# Λ doubling of a ²Π state: limits and scaling

## The model and its dimensionless numbers

**Student:** The projections $\Lambda=\pm1$ have the same electronic energy. Why should their two parity combinations split?

**Lecturer:** Because they couple differently to a ${}^2\Sigma^+$ state. Take one ${}^2\Pi$ state and one ${}^2\Sigma^+$ state, the unique perturber, sharing a rigid bond with rotational constant $B>0$. Omit nuclear spin. Energies are wavenumbers, angular momenta are in units of $\hbar$, and

$$H=H_{\rm el}+H_{\rm so}+B(\mathbf J-\mathbf L-\mathbf S)^2 .$$

The gap is $\Delta E=E_\Pi-E_\Sigma$, with $B\mathbf L_\perp^2$ counted in the electronic energies; $\perp$ means perpendicular to the bond. Levels of parity $(-1)^{J-1/2}$ are called $e$, the others $f$, and upper signs refer to $e$. The doublet splitting is $\delta=E_f-E_e$. Abbreviate $x=J+\tfrac12$ and $z=\sqrt{x^2-1}$.

The spin–orbit term puts the components $\Omega=\tfrac32,\tfrac12$ at $A/2$ and $-A/2$, and joins $\Pi_{1/2}$ to $\Sigma$ with a real element $a/2$. Choose phases so that $b=\langle\Lambda=1|L_+|\Lambda=0\rangle$ is positive. The rotational term gives $B[J(J+1)-\Omega^2+\tfrac12]$ on the diagonal, plus the couplings $2B(\mathbf L_\perp\cdot\mathbf S_\perp-\mathbf J_\perp\cdot\mathbf L_\perp-\mathbf J_\perp\cdot\mathbf S_\perp)$. The ladder factor of $\mathbf J$ is $z$ between $\Omega=\tfrac32$ and $\tfrac12$, and $x$ between $\tfrac12$ and $-\tfrac12$. That last step connects the two halves of a parity combination, so it carries the parity sign. In the basis $\Pi_{3/2},\Pi_{1/2},\Sigma$, with $E_\Pi=0$,

$$H=\begin{pmatrix}\frac A2+B(x^2-2)&-Bz&-bBz\\ -Bz&-\frac A2+Bx^2&\frac a2+bB(1\mp x)\\ -bBz&\frac a2+bB(1\mp x)&-\Delta E+Bx(x\mp1)\end{pmatrix}.\tag{1}$$

**Student:** That is five constants. Dimensional analysis can't fix much.

**Lecturer:** Add the premise of pure precession: both states are components of one orbital angular momentum $l$, and $H_{\rm so}=A\,\mathbf L\cdot\mathbf S$. Then $b^2=l(l+1)$ and $a=Ab$. At given $l$ three energies remain, so

$$\delta=B\,\Phi(Y,\epsilon,x),\qquad Y=\frac AB,\qquad \epsilon=\frac B{\Delta E}.$$

The $\Pi$ block of (1) is the same for both parities. Hence $\delta$ vanishes as $\epsilon\to0$, and its expansion starts with $B^2/\Delta E$ times a function of $Y$ and $x$.

## A distant perturber

**Student:** Which function?

**Lecturer:** Let $|A|$, $|a|$ and $Bx$ be small against $|\Delta E|$, with $b$ of order one. Call $V$ the column of the two $\Pi$–$\Sigma$ couplings. The Van Vleck transformation, a rotation through the small angles $V/\Delta E$, cancels $V$ at first order. It leaves $W=VV^{\mathsf T}/\Delta E$ in the $\Pi$ block and $-V^{\mathsf T}V/\Delta E$ on the $\Sigma$ level. Subtracting the two parities,

$$W_f-W_e=x\begin{pmatrix}0&-qz\\-qz&p+2q\end{pmatrix},\qquad p=\frac{2abB}{\Delta E},\quad q=\frac{2b^2B^2}{\Delta E}.\tag{2}$$

In pure precession this becomes

$$p=\frac{2AB\,l(l+1)}{\Delta E},\qquad q=\frac{2B^2\,l(l+1)}{\Delta E},\qquad p=Yq.\tag{3}$$

**Student:** If $\Sigma$ pushes on $\Pi$, it must be pushed back.

**Lecturer:** It is. Let $\mathbf N=\mathbf J-\mathbf S$. The $\Sigma$ levels have $N=x-1$ for $e$ and $N=x$ for $f$. Adding $-V^{\mathsf T}V/\Delta E$ to the last diagonal element gives

$$E=-\Delta E-\frac{a^2}{4\Delta E}+(B-q)N(N+1)+\frac p2\times\begin{cases}N&(e)\\-(N+1)&(f).\end{cases}$$

The last term is the eigenvalue of a spin–rotation coupling $\gamma\,\mathbf N\cdot\mathbf S$ with

$$\gamma=p .$$

**Student:** So finding $\gamma=p$ would prove pure precession?

**Lecturer:** No. I kept $a$ and $b$ independent in that step. The relation $\gamma=p$ follows from the two states being each other's unique perturber. Pure precession adds $p/q=Y$ and the value of $b$.

Now diagonalise the $\Pi$ block. For $J\ge\tfrac32$ its levels are

$$E_s=B\left(x^2-1+\tfrac12sX\right),\qquad X=\sqrt{(Y-2)^2+4z^2},$$

with $s=-1$ for the lower ladder and $s=+1$ for the upper. The eigenvectors have $c_{1/2}^2=\tfrac12[1-s(Y-2)/X]$ and $c_{3/2}c_{1/2}=-sz/X$. The expectation value of (2) is therefore

$$\delta_s=x\left[\left(\frac p2+q\right)\left(1-\frac{s(Y-2)}X\right)+\frac{2sqz^2}X\right].\tag{4}$$

From here on I assume pure precession. With $p=Yq$ and $4z^2=X^2-(Y-2)^2$, the bracket factorises:

$$\delta_s=\frac{qx}{2X}\,\bigl[X-s(Y-2)\bigr]\,\bigl[2Y+sX\bigr].\tag{5}$$

At $J=\tfrac12$ there is no $\Omega=\tfrac32$ level, and (2) gives $\delta=p+2q$ directly.

## Large Y: Hund's case (a)

**Student:** And case (a) means $|Y|\gg1$?

**Lecturer:** The condition involves $J$ too. The expansion parameter is $u=z/(Y-2)$, since $X=|Y-2|\sqrt{1+4u^2}$. For small $u$ the ladder with $s=\operatorname{sgn}(Y-2)$ is ${}^2\Pi_{3/2}$, and the other is ${}^2\Pi_{1/2}$. Expanding (5),

$$\delta_{1/2}=(p+2q)x-qx\left[(3Y-2)u^2+O(u^4)\right],$$

$$\delta_{3/2}=qxu^2\left[(3Y-2)-(7Y-2)u^2+O(u^4)\right].\tag{6}$$

So ${}^2\Pi_{1/2}$ starts with $(p+2q)(J+\tfrac12)$. What it loses, ${}^2\Pi_{3/2}$ gains, because the two splittings add up to the trace of (2). The first term of (6) can be written

$$\delta_{3/2}\simeq\left[\frac{p+2q}{(Y-2)^2}+\frac{2q}{Y-2}\right]xz^2,$$

and for $|Y|\gg1$ this becomes

$$\delta_{3/2}\simeq\left(\frac p{Y^2}+\frac{2q}Y\right)\left(J-\tfrac12\right)\left(J+\tfrac12\right)\left(J+\tfrac32\right).\tag{7}$$

**Student:** Surely I can drop $p/Y^2$ beside $2q/Y$. It has one more power of $Y$ below.

**Lecturer:** But $p=Yq$ has one more above. The two terms stand in the ratio $1:2$, and their sum is $3q/Y=6l(l+1)B^3/(A\,\Delta E)$. The cube counts the three rotational steps from $\Omega=\tfrac32$ to $-\tfrac32$, each bringing a factor $B$ and a ladder factor: $z$, $x$, $z$. The leading correction in $1/Y$ follows from

$$\frac{3Y-2}{(Y-2)^2}=\frac3Y\left[1+\frac{10}{3Y}+O(Y^{-2})\right].$$

The series in $u$ converges for $4u^2<1$. Its boundary, where the two terms in $X^2$ are equal, defines the crossover to case (b):

$$x_c=\sqrt{1+\tfrac14(Y-2)^2}.$$

## Small Y or large J: Hund's case (b)

**Student:** Beyond that crossover, how does a cubic law turn into a quadratic one?

**Lecturer:** Put $Y=0$, so that $X=2x$. The upper ladder has $N=x$ and the lower $N=x-1$, so $N(N+1)=x(x+s)$ on both. Equation (5) gives $\delta_s=sqN(N+1)$. The magnitude is $|q|N(N+1)$. The factor $s$ appears because the two spin components of one $N$ carry opposite $e/f$ labels at the same parity.

For large $x$ at fixed $Y$, use $X^2=4x^2+Y(Y-4)$:

$$\delta_s=sqN(N+1)+\frac p2(x+s)-\frac38sqY^2+O(qx^{-2}).$$

The first two terms are also the expansion through first order in $Y$ at fixed $x$. Their ratio is $sY/(2x)$, so the quadratic law is approached as $1/J$ and requires $2x\gg|Y|$.

**Student:** Then your limits contradict each other. For $Y<-2$ the ${}^2\Pi_{1/2}$ ladder is the upper one. It starts as $q(Y+2)x$ and ends as $+qN(N+1)$, with the opposite sign.

**Lecturer:** Both are right, and the doublet inverts in between. The last factor of (5) vanishes when $s=-\operatorname{sgn}Y$ and $X=2|Y|$, that is, at

$$x_0=\tfrac12\sqrt{Y(3Y+4)} .$$

For either sign of $Y$ with $|Y|>2$, this zero lies on the ${}^2\Pi_{1/2}$ ladder. On the ${}^2\Pi_{3/2}$ ladder neither factor vanishes for $J\ge\tfrac32$, so $\delta=E_f-E_e$ keeps its sign along that ladder. At large $|Y|$ the inversion comes at $x_0\simeq\sqrt3\,x_c$.

## When the gap is no longer large

**Student:** You used the same denominator $\Delta E$ for every level. What did that cost?

**Lecturer:** Let $v_s$ be the projection of $V$ on the eigenvector $s$, and let $w=Bx(x\mp1)$. Eliminating the other two states from (1) gives

$$E=E_s+\frac{v_s^2}{E+\Delta E-w-v_{-s}^2/(E-E_{-s})}.$$

Expansion in $1/\Delta E$ yields

$$E-E_s=\frac{v_s^2}{\Delta E}+\frac{v_s^2}{\Delta E^2}\left[w-E_s+\frac{v_{-s}^2}{sBX}\right]+O(\Delta E^{-3}).\tag{8}$$

The $f-e$ difference of the first term is (4), and that of the second is its leading correction. The bracket is at most of order $\max(|A|,Bx)$. There are thus two ways to leave the regime of a distant perturber: fast rotation and strong spin–orbit coupling.

**Student:** Take rotation first. The splitting can't grow as $N^2$ once it rivals the gap.

**Lecturer:** Set $A=0$. One $\Pi$ level of each $N$ then decouples. The other mixes with the $\Sigma$ level of the same $N$ across the gap $D=\Delta E-B$, with squared coupling $2b^2B^2N(N+1)$. This two-level problem gives

$$s\,\delta_s=\frac D2\left(\sqrt{1+\kappa}-1\right),\qquad \kappa=\frac{8b^2B^2N(N+1)}{D^2}.$$

For small $\kappa$ it is $qN(N+1)(\Delta E/D)(1-\kappa/4+\dots)$. For large $\kappa$ its magnitude is $bB\sqrt{2N(N+1)}-|D|/2+\dots$, which grows linearly with $N$. The crossover is at $\kappa=1$, or $N\simeq|\Delta E|/(4B)$ for $l=1$ and small $\epsilon$.

**Student:** And $p$ grows without bound as $|A|$ does.

**Lecturer:** The splitting saturates. Take $l=1$ and $g=\Delta E/A$, and keep $Bx$ small against both $|A|$ and $|\Delta E|$. At $B=0$ the state descending from $\Pi_{1/2}$ is $\cos\theta\,|\Pi_{1/2}\rangle+\sin\theta\,|\Sigma\rangle$, with $\tan2\theta=\sqrt2/(g-\tfrac12)$ and $\theta\to0$ as $|g|\to\infty$. To first order in $B$, the parity terms of (1) give

$$\delta_{1/2}=2Bx\left(\sqrt2\sin2\theta+\sin^2\theta\right)=Bx\left[1+\frac{\operatorname{sgn}(g)\left(\frac92-g\right)}{\sqrt{g^2-g+\frac94}}\right].$$

For large $|g|$ this is $px\,[1+3/(4g)+\dots]$. For small $|g|$ it is $Bx(4-16g^2/27+\dots)$ if $g>0$, and $Bx(-2+16g^2/27+\dots)$ if $g<0$. The crossover lies at $|A|$ of order $|\Delta E|$.

## Numbers for a hydride of the OH kind

**Student:** Where does a light radical such as OH fall among these regimes?

**Lecturer:** Take a model of that kind with assumed parameters: $l=$ 1, $A=$ −140 cm⁻¹, $B=$ 18.5 cm⁻¹ and $\Delta E=$ −32000 cm⁻¹. All the numbers that follow belong to this model.

We get $Y=$ −7.57 and $\epsilon=$ −5.78 × 10⁻⁴. Equation (3) gives $p=$ 0.3237 cm⁻¹ and $q=$ −0.0428 cm⁻¹. Diagonalising (1) and dividing the $N=1$ spin splitting of the $\Sigma$ state by $\tfrac32$ gives $\gamma=$ 0.3244 cm⁻¹, within one percent of $p$.

The crossover from case (a) to case (b) lies at $J=$ 4.39, and the inversion at $J=$ 5.45, treating $J$ as continuous. The rotational crossover $\kappa=1$ of the rigid model lies at $N=$ 432. The lower ladder is ${}^2\Pi_{3/2}$. Here are the splittings as frequencies $c\delta$ in GHz, with $c$ the speed of light:

| $J$ | Lower, from (5) | Lower, diagonalising (1) | Upper, from (5) | Upper, diagonalising (1) |
|---|---|---|---|---|
| 3/2 | 1.939 | 1.948 | 12.34 | 12.38 |
| 9/2 | 27.86 | 27.93 | 7.847 | 7.879 |
| 13/2 | 61.98 | 62.08 | −11.99 | −11.95 |
| 21/2 | 165.2 | 165.3 | −86.64 | −86.53 |

Both calculations show the upper doublet inverted between $J=\tfrac92$ and $\tfrac{13}2$.

How does the upper doublet pass between two limits of opposite sign? The plot follows its splitting from (5) at $Y=$ −7.57 and $\epsilon=$ −5.78 × 10⁻⁴, with points from diagonalising (1), beside the case (a) law $(p+2q)x$ and the case (b) law $qN(N+1)$. The splitting starts near the first, goes through zero at $J=$ 5.45 and then takes the sign of the second, though at $J=\tfrac{21}2$ it has reached only about half the case (b) value.

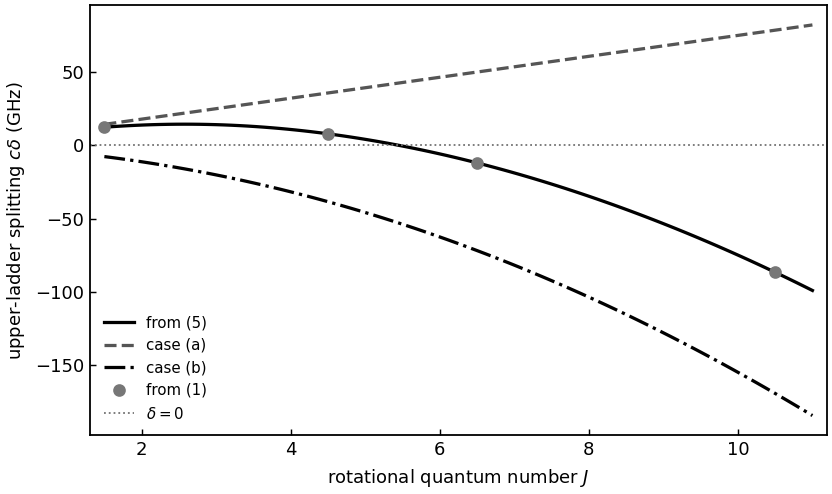

**Student:** The lowest doublet, $J=\tfrac32$, is below the crossover. So (7) should do.

**Lecturer:** It gives 3051 MHz against 1939 MHz from (5), too high by 57 percent. Although $u^2$ is 0.0328, the other correction, $10/(3Y)$, is −0.44. Keeping $Y-2$, the first term of (6) gives 2077 MHz, and both terms give 1925 MHz. The finite-gap correction (8) adds 9.5 MHz to (5), against 9.4 MHz from diagonalisation. For this doublet the large-$Y$ limit costs far more than the Van Vleck step.

**Student:** Does the mass scaling suffer as well?

**Lecturer:** Yes. At fixed bond length, $A$ and $\Delta E$, the constant $B$ varies as $1/\mu$, with $\mu$ the reduced mass. Then $p\propto\mu^{-1}$, $q\propto\mu^{-2}$, and (7) varies as $\mu^{-3}$. Doubling $\mu$ would divide the lowest splitting by 8 according to (7), whereas (5) divides it by 6.39.

**Student:** Suppose I want that doublet at a wavelength of 18 cm. If the model can deliver it, haven't I confirmed pure precession?

**Lecturer:** The assumed parameters give a wavelength $1/\delta=$ 15.5 cm from (5). At fixed $A$ and $B$ it is proportional to $|\Delta E|$, so a gap of $\Delta E=$ −3.73 × 10⁴ cm⁻¹ delivers yours. But one splitting is one linear condition on $p$ and $q$ in (4), and the gap absorbs it. A second, independent splitting determines $p$ and $q$ separately and so tests $p/q=Y$. The spin splitting of the $\Sigma$ state then tests the unique-perturber relation $\gamma=p$.